# Two solvers, one chip temperature

A model chip is described by a single temperature $T$. It sits in surroundings at $T_0 = 300$ K and dissipates a power $P(T)$, made up of a constant switching part and a leakage part that grows steeply with temperature. With thermal resistance $R_{th} = 5.9$ K/W, steady operation requires

$$T = T_0 + R_{th}P(T).$$

Two iterations are used to solve this:

- **Plain:** insert $T$ on the right-hand side and take the result as the new $T$.
- **Newton:** follow the tangent of $T_0 + R_{th}P(T) - T$ to zero and take that point as the new $T$.

Both are started from the same temperature, somewhere between 300 and 370 K. Starts within 2 K of a range boundary below are left out.

**Which range contains all the starts from which both methods settle, but at different temperatures, and no other starts?**

- **A.** 312 to 344 K
- **B.** 312 to 363 K
- **C.** 344 to 363 K
- **D.** 363 to 370 K

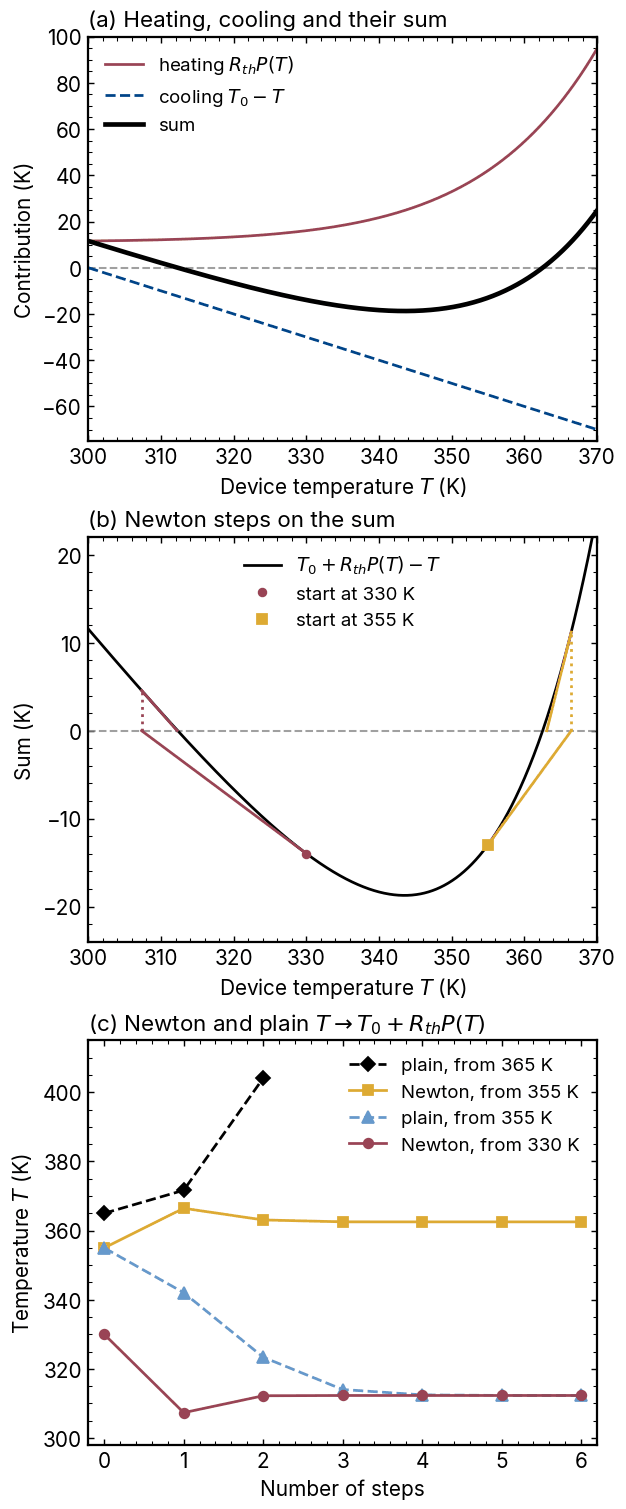

## Answer: C

The black curve in panel (b) contains both step rules. A plain step is simply the height of the curve: where it lies below zero, $T$ falls by that amount. Check this at the yellow square, whose depth equals the first drop of the light blue triangles in panel (c). A Newton step is the height divided by the slope, with the sign reversed.

The plain method therefore moves down from any start between the two zero crossings. Since $P(T)$ rises with $T$, it can't jump past the lower crossing, and it settles there.

For Newton, the direction also depends on the slope, which changes sign at the bottom of the valley. To the right of the bottom, the tangent leads up to the right. Because the curve bends upward, the tangent meets zero beyond the upper crossing, and later steps return to that crossing from above. The methods thus part ways between the valley bottom and the upper crossing.

## Why the other options fail

**A.** These starts lie on the falling side of the valley. The dark red path shows what Newton does there: it overshoots the lower crossing, then approaches it from the cold side. The plain method reaches the same crossing from the warm side. The routes differ, but the answer is the same.

**B.** The sum is negative throughout this range, which fixes the direction of the plain step only. Newton's destination changes at the valley bottom, so the range mixes starts that agree with starts that disagree.

**D.** Newton settles at the upper crossing from here, but the plain method doesn't settle at all. Follow the black diamonds in panel (c): their distance from the upper crossing grows from about 2.5 K to 9 K to 42 K, roughly fourfold per step.

## What the converged number means

Both crossings satisfy the heat balance, but only the lower one is a stable operating point. The test is the loop gain $G = R_{th}\,dP/dT$, the extra heating in kelvin caused by one kelvin of warming. It equals one plus the slope of the black curve, and stability requires $G < 1$.

The first yellow tangent in panel (b) is enough to judge the upper solution. It rises 13 K over about 11.5 K, a slope of 1.1, so $G \approx 2.1$ at 355 K. The curve is steeper still at the upper crossing, so $G$ is larger there. A slight warming adds more heating than cooling, and the temperature runs away; a slight cooling sends the chip down toward the lower solution.

Near a solution, the plain method multiplies the remaining error by about $G$ at each step, so in this model it converges only to a stable solution. Newton divides by the slope and can home in on either one. Its speed is useful, but a small residual doesn't certify an operating temperature: start on the cool side of the valley, and check that $G < 1$ at the end.

Timing: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
